At fixed density, the adiabatic-connection integrand $W_\lambda=\langle\Psi_\lambda|\hat V|\Psi_\lambda\rangle-U$ equals $E_x$ at $\lambda=0$ by definition. That it also tends to $E_x$ as $\lambda\to0^+$, with no jump, needs a reason, and the reason has a size that can be read from a graph. Here $\hat V$ is the electron repulsion, $U$ the Hartree energy, and $\Psi_\lambda$ minimises $\langle\hat T+\lambda\hat V\rangle$. The model is two soft-Coulomb electrons in a double well on a one-dimensional lattice, solved by exact diagonalisation with the potential readjusted at each $\lambda$ to hold the density.

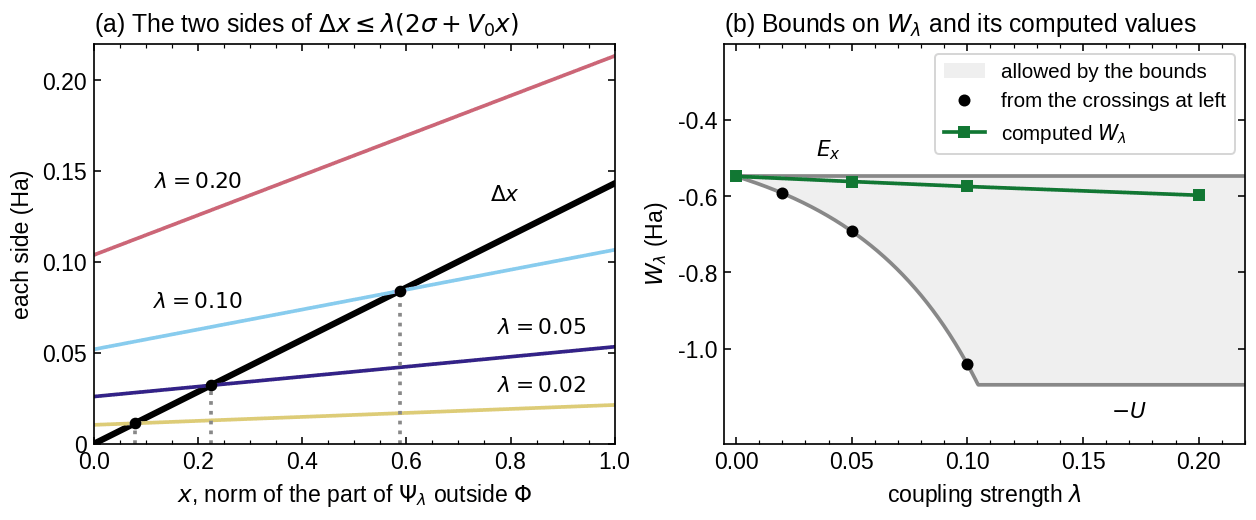

Let $\Phi$ be the non-degenerate Kohn–Sham determinant, with gap $\Delta$ above it. An admixture of norm $x$ costs at least $\Delta x^2$ in kinetic energy. It lowers the repulsion by at most $2\sigma x+V_0x^2$, where $V_0$ and $\sigma$ are the mean and standard deviation of $\hat V$ in $\Phi$. A minimiser cannot pay more than it saves, so in (a) $x$ is confined to where the black line lies on or below the coloured one. Follow the dotted lines as $\lambda$ decreases: the permitted admixture shrinks towards zero.

How fast does this close the room for a jump? Two readings suffice:

- The black line ends at $0.143\pm0.001$ Ha at $x=1$, which is $\Delta$.
- The $\lambda=0.20$ line starts at $0.104\pm0.001$ Ha, so $2\sigma=0.104/0.20=0.520\pm0.005$ Ha.

For small $\lambda$ the crossing sits at $x\approx2\sigma\lambda/\Delta$, and the largest possible drop of $W_\lambda$ is $2\sigma x$ to leading order. The lower bound in (b) therefore leaves $E_x$ with a downward slope of magnitude

$$K=\frac{(2\sigma)^2}{\Delta}=\frac{0.520^2}{0.143}\ \text{Ha}=1.89\pm0.05\ \text{Ha}.$$

At $\lambda=0.02$ this allows a drop of $0.038$ Ha; the first black dot lies slightly lower, as the downward bend of the bound requires.

A finite $K$ is what removes the jump: floor and ceiling meet at $\lambda=0$, and $W_\lambda$ is caught between them. The actual descent is much gentler. The last green square is nearly level with one of the black dots, and the ratio of their couplings shows how generous the bound is. $K$ secures the limit; it does not estimate correlation.

The gap stands in the denominator, so at fixed $\sigma$ the guarantee weakens as $\Delta$ closes. With a degenerate Kohn–Sham level a jump can be real. In a half-filled four-site Hubbard ring with hopping and on-site repulsion of 1 Ha, the plane-wave determinant gives $E_x=-1$ Ha, while the exact $W_\lambda$ at $\lambda=0.001$ is already $-1.250$ Ha.